# Reflectivity of a growing monolayer in the optical-layer model

I model AlAs growing on AlAs(001), with electrons of 12 keV at a glancing angle $\alpha$ of 2°. The potential is real and averaged along the surface, so I treat the specular beam alone. The mean inner potential $V_0$ is assumed to be 14 V and the layer height $d$ is assumed to be 0.28 nm. All numbers below belong to this model.

Vacuum fills $z<0$, the partial layer of coverage $c$ fills $0<z<d$, and the substrate lies below. A wave $e^{iqz}$ with $q>0$ travels into the crystal, and $r$ refers to $z=0$. With $c_0$ the speed of light and $\gamma=1+E/mc_0^2$,

$$k_z=\frac{\sqrt{E(E+2mc_0^2)}}{\hbar c_0}\sin\alpha,\qquad U_0=\frac{2\gamma m eV_0}{\hbar^2},$$

$$q_1^2=k_z^2+cU_0,\qquad q_2^2=k_z^2+U_0,$$

where $U_0$ is taken to first order in $eV_0$. The interface amplitudes and the round-trip phase factor are

$$r_{01}=\frac{k_z-q_1}{k_z+q_1},\qquad r_{12}=\frac{q_1-q_2}{q_1+q_2},\qquad p=e^{2iq_1d}.$$

Matching $\psi$ and $\psi'$ at both interfaces gives

$$r=\frac{r_{01}+r_{12}p}{1+r_{01}r_{12}p},\qquad \mathcal R=|r|^2.$$

## Wrong attempt: this result is false

I want $\mathcal R$ at very low glancing angle. The denominator differs from 1 by a product of two reflection amplitudes, so I set it to 1:

$$r_w=r_{01}+r_{12}p,\qquad \mathcal R_w=r_{01}^2+r_{12}^2+2r_{01}r_{12}\cos(2q_1d).$$

For $k_z\to0$ and $0<c\le1$, $r_{01}\to-1$ and $r_{12}\to-\rho$, with $\rho=(1-\sqrt c)/(1+\sqrt c)$. Hence

$$\mathcal R_w\to1+\rho^2+2\rho\cos\!\left(2d\sqrt{cU_0}\right).$$

At half coverage my wrong answer is $\mathcal R_w\to$ 1.09.

## Symptom

The reflectivity exceeds 1. A real potential conserves current, so the reflected current cannot exceed the incident one.

## Faulty line

The fault is $1+r_{01}r_{12}p\approx1$. As $k_z\to0$, $|r_{01}|\to1$, so the discarded term $r_{01}r_{12}p$ becomes as large in magnitude as the term $r_{12}p$ that I kept in the numerator.

## Mended derivation

I sum the paths. Crossing the top interface in both directions contributes

$$t_{01}t_{10}=\frac{4k_zq_1}{(k_z+q_1)^2}=1-r_{01}^2,$$

and reflection from inside the layer contributes $r_{10}=-r_{01}$. For $k_z>0$ we have $|r_{01}r_{12}p|<1$, so the series converges:

$$r=r_{01}+(1-r_{01}^2)\,r_{12}p\sum_{n=0}^{\infty}(-r_{01}r_{12}p)^n
=\frac{r_{01}+r_{12}p}{1+r_{01}r_{12}p}.$$

The denominator therefore carries the repeated reflections and, together with the numerator, the transmission factor $1-r_{01}^2$. Subtracting the squared moduli gives the current check

$$1-\mathcal R=\frac{(1-r_{01}^2)(1-r_{12}^2)}{|1+r_{01}r_{12}p|^2}\ge0.$$

For $k_z\to0$ and $0<c\le1$, numerator and denominator become $-(1+\rho p)$ and $1+\rho p$. Thus $r\to-1$ and $\mathcal R\to1$.

**Kinematic limit.** Let $U_0\ll k_z^2$ and $U_0d\ll k_z$. The first condition makes the amplitudes small; the second lets me replace $q_1d$ by $k_zd$ in the phase. To first order in $U_0$,

$$r_{01}\approx-\frac{cU_0}{4k_z^2},\qquad r_{12}\approx-\frac{(1-c)U_0}{4k_z^2},\qquad p\approx e^{2ik_zd}.$$

The product $r_{01}r_{12}$ is of second order, so here the denominator may be set to 1. Dividing by the smooth-surface value $\mathcal R_s=[(k_z-q_2)/(k_z+q_2)]^2$ gives

$$\frac{\mathcal R}{\mathcal R_s}\to\left|c+(1-c)e^{2ik_zd}\right|^2=1-4c(1-c)\sin^2(k_zd).$$

If $\sin(k_zd)\ne0$, the minimum lies at $c=1/2$.

## Size of the error

Dividing the wrong reflectivity by the right one leaves

$$\frac{\mathcal R_w}{\mathcal R}-1=2r_{01}r_{12}\cos(2q_1d)+r_{01}^2r_{12}^2.$$

At half coverage I get:

| Glancing angle | $\mathcal R_w$ too high by |
|---|---|
| 2° | 0.89 % |
| 0.1° | 6.8 % |
| limit 0° | 8.9 % |

The error vanishes at $c=0$ and $c=1$, where one interface amplitude is zero. Normalising to the smooth surface therefore does not remove it at half coverage.

The kinematic law is a separate matter. At 2°, $k_z$ is 19.7 nm⁻¹, $U_0/k_z^2$ is 0.969, and $U_0d/k_z$ is 5.35, so the premises of the limit are not met. At half coverage the full formula gives $\mathcal R/\mathcal R_s=$ 0.829, whereas the two-level law gives 0.518. Between half and full coverage, the full reflectivity has its minimum at $c=$ 0.736, where $\mathcal R/\mathcal R_s=$ 0.582. This lies below the half-coverage value: the minimum has left $c=1/2$.

The full formula is compared with the two-level law as the layer fills, with the energy held at 12 keV, the glancing angle at 2°, $V_0$ at 14 V and $d$ at 0.28 nm. The two-level curve is symmetric about half coverage, whereas the full curve is lopsided: it lies above the two-level curve at $c=1/2$ and below it at its own minimum, $c=$ 0.736. Both return to the smooth-surface value when the layer is complete.

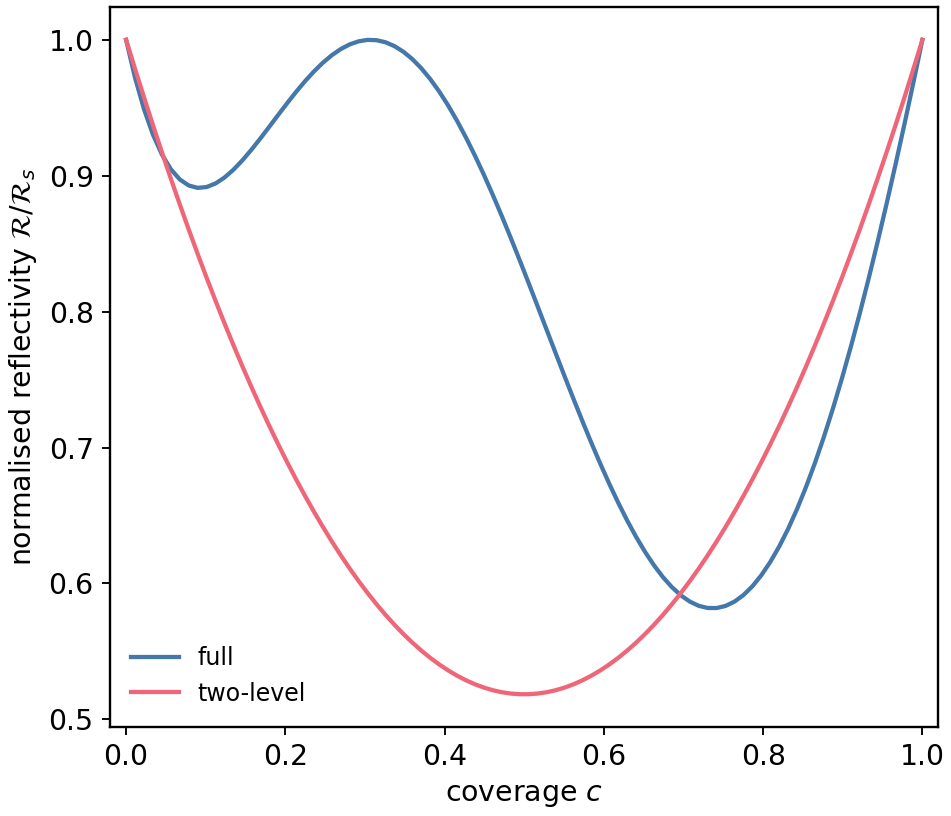

